Appendix. The classical S-matrix of one struck oscillator

A.1 General statement

An oscillator of mass m, angular frequency ω, coordinate y and momentum p is perturbed by a potential U(y,t), which dies out as t → ±∞ fast enough for the limits below to exist. Define the action variable N, in units of ħ, and the angle q, with the free rotation ωt removed, by

  y = √(2ħN/(mω)) sin(ωt + q),  p = √(2mħωN) cos(ωt + q).  (1)

The quantum number n corresponds to N = n + 1/2. Since dy∧dp = ħ dq∧dN at fixed t, the pair (q,N) is canonical. It is constant in free motion, and with K = U/ħ it obeys dq/dt = ∂K/∂N and dN/dt = −∂K/∂q. The classical S-matrix is the map from the incoming values (q₁,N₁) to the outgoing values (q₂,N₂).

Assign to each trajectory the action integral Φ = −∫(q dN/dt + K) dt, taken over all times. In the difference between neighbouring trajectories, an integration by parts and Hamilton's equations leave the end terms

  dΦ = q₁ dN₁ − q₂ dN₂.  (2)

The exterior derivative of (2) gives dq₂∧dN₂ = dq₁∧dN₁, so the map is symplectic. On each branch where ∂N₂/∂q₁ ≠ 0, N₁ and N₂ serve as independent variables, and Φ(N₁,N₂) generates the map through q₁ = ∂Φ/∂N₁ and q₂ = −∂Φ/∂N₂.

Let N₁ be fixed and q₁ uniformly distributed over 2π. Each root q₁ that leads to a given N₂ contributes the weight |dq₁|/(2π), so the probability density in N₂ is

  P(N₁→N₂) = Σ 1/(2π|∂N₂/∂q₁|) = (1/(2π)) Σ |∂²Φ/∂N₁∂N₂|,  (3)

with the sums running over the roots.

Suppose further that U(y,−t) = U(y,t). By (1), time reversal sends q to π − q, and each trajectory has a partner running from (π − q₂, N₂) to (π − q₁, N₁). The partner contributes |∂q₂/∂N₁|/(2π), taken at fixed N₂, to P(N₂→N₁). This is the same mixed derivative of Φ as in (3), and therefore

  P(N₁→N₂) = P(N₂→N₁).  (4)

A.2 A model with one mode

The oscillator is a Pt surface atom, with y measured into the solid. An O atom of mass M, speed v and energy E = Mv²/2 arrives head-on, at a distance z from the rest position of the Pt atom. The two repel through the assumed potential V₀ exp[−(z + y)/b], with an assumed range b.

Two premises define the model: the potential is kept to first order in y, and the O atom follows the path it would have with y held at zero. Energy conservation on that path gives

  z(t) = z₀ + 2b ln cosh(t/τ),  τ = 2b/v,

where the turning point z₀ satisfies V₀ exp(−z₀/b) = E. Dropping the term independent of y leaves

  U = −F(t)y,  F(t) = (E/b) sech²(t/τ).

The force is even in t, so all the premises of A.1 hold.

Introduce the complex amplitude

  A = (p + imωy) exp(−iωt)/√(2mħω) = √N exp(iq).

The equations of motion reduce to dA/dt = F(t) exp(−iωt)/√(2mħω). The right side does not contain A, so the collision shifts every amplitude by the same amount. The squared length of this shift is

  x = |∫F(t) exp(−iωt) dt|²/(2mħω).

With the integral ∫sech²u cos(ku) du = πk/sinh(πk/2) over the real line, the Fourier component equals 2Mv ξ/sinh ξ, where ξ = πωb/v. It is real and positive, and

  x = (4M/m)(E/ħω)(ξ/sinh ξ)².  (5)

The S-matrix of the model is the translation

  √N₂ exp(iq₂) = √N₁ exp(iq₁) + √x,  (6)

whose squared modulus is

  N₂ = N₁ + x + 2√(N₁x) cos q₁.  (7)

A.3 Comparison with the general statement

Symplectic property. Take N₁, N₂ > 0 and write c = √(N₁x) cos q₁ and s = √(N₁x) sin q₁. Differentiating (6) gives

  ∂q₂/∂q₁ = (N₁ + c)/N₂,  ∂q₂/∂N₁ = s/(2N₁N₂),
  ∂N₂/∂q₁ = −2s,  ∂N₂/∂N₁ = (N₁ + c)/N₁.

The determinant is [(N₁ + c)² + s²]/(N₁N₂). It equals 1, because c² + s² = N₁x and N₂ = N₁ + x + 2c.

Roots. Define

  D = 4N₁x − (N₂ − N₁ − x)² = 2(N₁N₂ + N₁x + N₂x) − N₁² − N₂² − x².  (8)

D is positive for N₋ < N₂ < N₊, with N± = (√N₁ ± √x)². In this interval two trajectories connect N₁ to N₂. The first has both angles between 0 and π, with

  cos q₁ = (N₂ − N₁ − x)/(2√(N₁x)),  cos q₂ = (N₂ − N₁ + x)/(2√(N₂x)).  (9)

The second has the angles −q₁ and −q₂. On both, |∂N₂/∂q₁| = 2|s| = √D.

Generating function. Since N dq = Im(A* dA) and dA₂ = dA₁, equation (6) gives N₂ dq₂ − N₁ dq₁ = √x d(Im A₁), which is d(√D)/2 on the first branch. Equation (2) then integrates, up to a constant, to

  Φ₊ = N₁q₁ − N₂q₂ + √D/2,  (10)

with the angles taken from (9). The second branch has Φ₋ = −Φ₊. The derivatives of (10) are ∂Φ₊/∂N₁ = q₁, ∂Φ₊/∂N₂ = −q₂ and ∂²Φ₊/∂N₁∂N₂ = −1/√D.

Probability. The slope form and the action form of (3) thus agree, each root contributing 1/(2π√D):

  P(N₁→N₂) = 1/(π√(4N₁x − (N₂ − N₁ − x)²)).  (11)

Outside the interval from N₋ to N₊ there is no root and P = 0. Inside it P = −(1/π) ∂q₁/∂N₂ on the first branch, where q₁ falls from π to 0. The divergences at N±, where the two roots merge, are therefore integrable, and the total probability is 1. Averaging (7) over q₁ gives the mean gain ⟨N₂ − N₁⟩ = x and the variance 2N₁x.

Symmetry. The second form of D in (8) is unchanged when N₁ and N₂ are exchanged, which confirms (4). In (9) the exchange turns (q₁,q₂) into (π − q₂, π − q₁), the time-reversed partner. It adds π(N₂ − N₁) to Φ₊, a term with no mixed derivative.

A.4 Numbers for O on Pt

The masses are M = 16.00 amu and m = 195.08 amu, and the incident energy is E = 0.3 eV. The range is assumed to be b = 0.3 Å. The frequency is assumed to be ω = k_BΘ/ħ, with the compiled Debye temperature of Pt, Θ = 240 K (as listed by Wikipedia). The results below belong to the model with these two assumptions.

The inputs give ħω = 20.7 meV, v = 1.90 km/s, τ = 31.5 fs and ξ = 1.56, so that (5) yields x = 2.25. The mean energy gained by the Pt atom is xħω = 46.4 meV.

Start from n₁ = 1, that is N₁ = 3/2. The standard deviation of the energy gain is 53.7 meV, and N₂ ranges from N₋ = 0.0749 to N₊ = 7.42. The table lists the first branch and the density (11) at N₂ = n₂ + 1/2, with angles in radians. The last column is the probability of ending in the bin n₂ < N₂ < n₂ + 1,

  W = [q₁(N₂ = n₂) − q₁(N₂ = n₂ + 1)]/π,

where q₁ is set to π below N₋ and to 0 above N₊.

  n₂ | q₁ | q₂ | Φ₊ | P | W
  0 | 2.656 | 0.943 | 4.369 | 0.1856 | 0.2310
  1 | 2.229 | 0.913 | 3.427 | 0.1096 | 0.1112
  2 | 1.917 | 0.816 | 2.561 | 0.0922 | 0.0926
  3 | 1.638 | 0.712 | 1.796 | 0.0869 | 0.0872
  4 | 1.364 | 0.600 | 1.140 | 0.0886 | 0.0889
  5 | 1.072 | 0.477 | 0.600 | 0.0987 | 0.0995
  6 | 0.722 | 0.323 | 0.196 | 0.1312 | 0.1365
  7 | no root | no root | no root | 0 | 0.1530

The W sum to 1. The values of P, which sample a density at the bin centres, sum to 0.793. The last bin has a nonzero weight although P vanishes at its centre, because N₊ lies between 7 and 15/2.

The density is lowest at the mean, N₂ = N₁ + x = 3.75, and rises on both sides to diverge at N₋ and N₊, where the two roots merge. The figure shows (11) for N₁ = 3/2 and x = 2.25, cut off at P = 1/2, together with the bin probabilities W as steps. The steps follow the density closely in the interior and depart from it most in the two end bins, which contain the divergences.

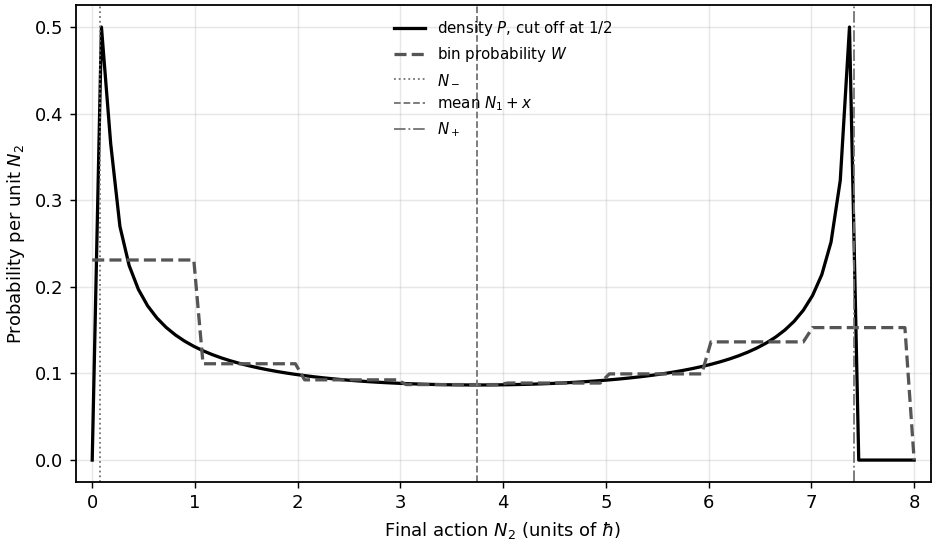

For the transition n = 1 → 4, the roots of (7) are q₁ = ±1.364, each with |∂N₂/∂q₁| = 3.592. The sum (3) gives P = 0.0886, the table's value from (11). For n = 4 → 1 the roots are ±2.541, the positive one being π − q₂ of the forward trajectory. Their slopes have the magnitude 3.592, and (3) gives P = 0.0886, as (4) requires.

A.5 Range of validity

Equations (6) to (11) rest on one harmonic mode, a prescribed force independent of y, and, for the probabilities, a uniform incoming angle. For any other absolutely integrable pulse with x > 0, the shift in (6) becomes √x exp(iδ), and measuring both angles from the constant phase δ restores (6). The density (11) and its symmetry in N₁ and N₂ therefore hold for every such pulse, even in time or not, and the pulse enters them through the single number x.